ISOTROPIC SPACING OF DOPANT PLANES: La IN HfO₂ GROWN BY ATOMIC LAYER DEPOSITION

Question. A supercycle puts all La atoms into parallel planes. The mean La density is prescribed. Which areal density per plane, and which plane separation, make the in-plane spacing equal to the plane spacing?

1. PREMISES AND SYMBOLS

(P1) Each supercycle consists of m HfO₂ cycles and one La cycle. It leaves one plane of La atoms parallel to the surface.
(P2) Every plane carries the same areal density s (atoms per area). Neighbouring planes are a distance D apart. Each plane is treated as having zero thickness.
(P3) La atoms stay in the plane in which they were deposited.
(P4) Convention for the in-plane spacing: a = s^(−1/2). This is the side of a square that holds one atom on average. For a square array of atoms it is the nearest-neighbour distance.

All of s, D and a are positive. C is the volume density of La, averaged over whole periods. The spacing ratio is

ρ = D/a = D s^(1/2).

"Isotropic spacing" means ρ = 1. For ρ > 1 the planes are farther apart than the atoms within a plane; for ρ < 1 they are closer.

2. VOLUME DENSITY

Take a film area A and p whole periods.

Number of La atoms: p planes × sA = p s A.
Volume: A × pD.

Divide:

C = p s A/(p D A) = s/D.  (1)

Both A and p cancel, so (1) holds for any number of whole periods.

A depth window of arbitrary thickness t need not contain whole periods. Count planes in a window that includes its lower face and excludes its upper one. Their number n obeys

t/D − 1 < n < t/D + 1.

The density in the window is ns/t. Multiply the inequality by s/t and use (1):

|ns/t − C| < s/t = C D/t.

The relative deviation from C is thus below D/t. It tends to zero as the window grows at fixed D.

3. THE ISOTROPIC CONDITION

Fix C. By (1), s and D cannot then be chosen independently: s = C D.

Insert this in the in-plane spacing:

a = (C D)^(−1/2).

Require a = D:

(C D)^(−1/2) = D.

Both sides are positive, so squaring loses no information:

1/(C D) = D²
D³ = 1/C.

A positive number has one positive cube root. Hence

D₀ = C^(−1/3).  (2)

The areal density follows from (1):

s₀ = C D₀ = C · C^(−1/3) = C^(2/3).  (3)

Check in the reverse direction: s₀^(−1/2) = C^(−1/3) = D₀, and s₀/D₀ = C^(2/3 + 1/3) = C. Both requirements are met.

Result. At prescribed C, the in-plane spacing s^(−1/2) equals the plane spacing D if and only if s = C^(2/3) and D = C^(−1/3).

The two equalities are not separate demands once C is fixed. Either one implies the other through s = C D.

4. AWAY FROM THE CONDITION

Put s = C D into the definition of ρ:

ρ = D (C D)^(1/2) = C^(1/2) D^(3/2) = (D/D₀)^(3/2).  (4)

Solve for the three lengths and densities at fixed C:

D = ρ^(2/3) C^(−1/3)
a = D/ρ = ρ^(−1/3) C^(−1/3)
s = C D = ρ^(2/3) C^(2/3).  (5)

The response of ρ depends on what is held fixed. Take logarithms of ρ = D s^(1/2):

d ln ρ = d ln D + ½ d ln s.

• C fixed: d ln s = d ln D, so d ln ρ = (3/2) d ln D.
• s fixed: d ln ρ = d ln D. The density changes too, since d ln C = −d ln D.
• D fixed: d ln ρ = ½ d ln s, with d ln C = d ln s.

Consequence for a La cycle with fixed s. Setting ρ = 1 gives D = s^(−1/2), and then (1) gives C = s^(3/2). One value of s therefore permits isotropic spacing at one density. A different target density requires a different s.

5. WHAT THE CONDITION OPTIMISES

Additional premise for this section: each plane is a square array of side a, and successive arrays lie directly above one another. The La atoms then form a lattice with cell a × a × D and cell volume a²D = D/s = 1/C.

(i) Closest approach. The shortest distance between two La atoms is ℓ = min(a, D). Each edge of the cell is at least ℓ, so

ℓ³ ≤ a²D = 1/C, hence ℓ ≤ C^(−1/3).

Equality requires every edge to equal ℓ, which means a = D. At fixed C, isotropic spacing gives the largest closest approach within this family of lattices.

(ii) Distance from the host to the nearest La atom. Let (u, v, w) be the offset of a point from a La atom, with w along the growth direction. The squared distance is u² + v² + w². Each term can be minimised separately by choosing the nearest lattice coordinate. The points nearest to a given atom therefore fill the box

|u| ≤ a/2, |v| ≤ a/2, |w| ≤ D/2.

The mean of u² over the box is

(1/a) ∫ u² du from −a/2 to a/2 = a²/12.

The same holds for v², and the mean of w² is D²/12. The mean squared distance is

M = (2a² + D²)/12.

At fixed C, a² = 1/(C D), so

M(D) = [2/(C D) + D²]/12
dM/dD = [D − 1/(C D²)]/6
d²M/dD² = [1 + 2/(C D³)]/6 > 0.

The first derivative vanishes at D³ = 1/C. The second is positive for every D > 0, so this point is the single minimum. It is the isotropic point (2), with

M₀ = 3D₀²/12 = C^(−2/3)/4.

Insert (5) to obtain the penalty for other ratios:

M/M₀ = [2ρ^(−2/3) + ρ^(4/3)]/3.  (6)

At ρ = 1 this gives 1, as required.

6. ROLE OF THE SPACING CONVENTION

Let the in-plane spacing be defined more generally as κ s^(−1/2), with κ a positive pure number. Equality with D now reads

κ (C D)^(−1/2) = D
κ² = C D³
D = κ^(2/3) C^(−1/3), s = C D = κ^(2/3) C^(2/3).  (7)

The powers of C stay the same. The prefactor depends on κ.

• Square array, nearest-neighbour distance: κ = 1. This returns (2) and (3).
• Triangular array with nearest-neighbour distance b: the area per atom is (√3/2)b² = 1/s. Hence b = (4/3)^(1/4) s^(−1/2), and κ = (4/3)^(1/4).
• Independent random positions with uniform mean density s in an unbounded plane: the probability of no neighbour within radius r is exp(−πsr²). The mean nearest-neighbour distance is the integral of this probability over r from 0 to ∞, which equals 1/(2√s). Hence κ = 1/2.

The rest of the text uses κ = 1, as stated in (P4).

7. FROM SPACING TO CYCLE COUNTS

The supercycle supplies a whole number of HfO₂ cycles. Further premises connect m to D:

(P5) The film has a uniform total cation density N (Hf plus La), including the layers that contain La.
(P6) Each HfO₂ cycle adds the same thickness g, whether or not it follows a La cycle.
(P7) The La cycle can be set to leave any areal density 0 < s ≤ s_max.

N, g and s_max are assumed parameters of the model film.

Let x = La/(La + Hf) be the target cation fraction, with 0 < x < 1. Then

C = xN.

One period contains m HfO₂ cycles of total thickness mg. By (P5), the s La atoms per area add the thickness s/N. This thickness belongs to the film volume; the La positions are still represented by a plane. Thus

D = mg + s/N.

With s = C D = xND, the last term is xD:

D = mg + xD
D = mg/(1 − x).  (8)

The required areal density is

s = xND = xNmg/(1 − x).  (9)

Check by counting cations per area in one period: there are s La atoms and Nmg Hf atoms. From (9), s/(s + Nmg) = x. The target composition is met for every whole m, provided that s is adjusted with m.

Set D = D₀ in (8) to obtain the ideal, generally fractional, cycle number:

m₀ = (1 − x) D₀/g.  (10)

For a whole m, (8) and (10) give D/D₀ = m/m₀. Equation (4) then becomes

ρ = (m/m₀)^(3/2).  (11)

Choice of m. Treat ρ and 1/ρ as equally far from isotropy, and minimise |ln ρ| = (3/2)|ln(m/m₀)|. This grows as m moves away from m₀ on either side. For m₀ > 1 and not whole, the candidates are therefore n and n + 1, where n is the whole part of m₀. The lower one is better when

ln(m₀/n) < ln((n + 1)/m₀), that is, m₀² < n(n + 1).  (12)

Reachability. With D treated as continuous, the isotropic plane needs C^(2/3) ≤ s_max, or C ≤ s_max^(3/2). With whole m, the test is that s from (9) does not exceed s_max.

8. NUMERICAL ILLUSTRATION: La PLANES IN A MODEL HfO₂ FILM

Given: target cation fraction x = 0.04.
Assumed: N = 2.8 × 10²² cm⁻³, g = 0.1 nm per HfO₂ cycle, s_max = 3 × 10¹⁴ cm⁻².

Step 1. Density.
C = xN = 1.12 × 10²¹ cm⁻³ = 1.12 nm⁻³.

Step 2. Isotropic values from (2) and (3).
D₀ = 0.963 nm
s₀ = 1.08 × 10¹⁴ cm⁻² = 1.08 nm⁻².

Step 3. Cycle number from (10).
m₀ = 9.24.
The candidates are 9 and 10. Criterion (12) selects m = 9, since √(n(n + 1)) = 9.49 exceeds m₀.

Step 4. Spacing and La dose for whole m.
From (8): D = 0.938 nm.
From (9): s = 1.05 × 10¹⁴ cm⁻², which is below s_max.
In-plane spacing: a = s^(−1/2) = 0.976 nm.
Ratio: ρ = D/a = 0.961.

The other candidate would give ρ = 1.13, which is farther from 1 on the logarithmic scale. For aligned square arrays, (6) puts the mean squared distance to the nearest La atom 0.071 % above its minimum for the selected m.

Step 5. Same C with planes at s_max, treating D as continuous.
D = s_max/C = 2.68 nm
a = s_max^(−1/2) = 0.577 nm
ρ = 4.64.
For aligned square arrays, (6) gives M/M₀ = 2.82.

Both designs have the same mean La density. In this model, the near-isotropic one uses 9 HfO₂ cycles per La cycle and a La areal density of 0.350 times s_max.

The in-plane spacing a = (C D)^(−1/2) is compared with the plane spacing D as D varies, at fixed C = 1.12 nm⁻³. The first falls as the second rises, and they are equal only at D₀ = 0.963 nm. At D = 2.68 nm, where the planes carry s_max, the gap between the curves is wide: the planes are much farther apart than the atoms within them.

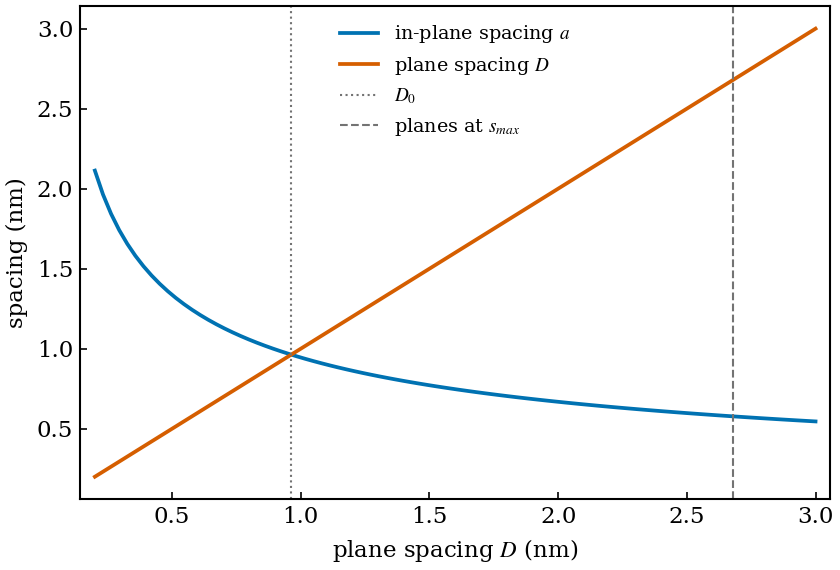

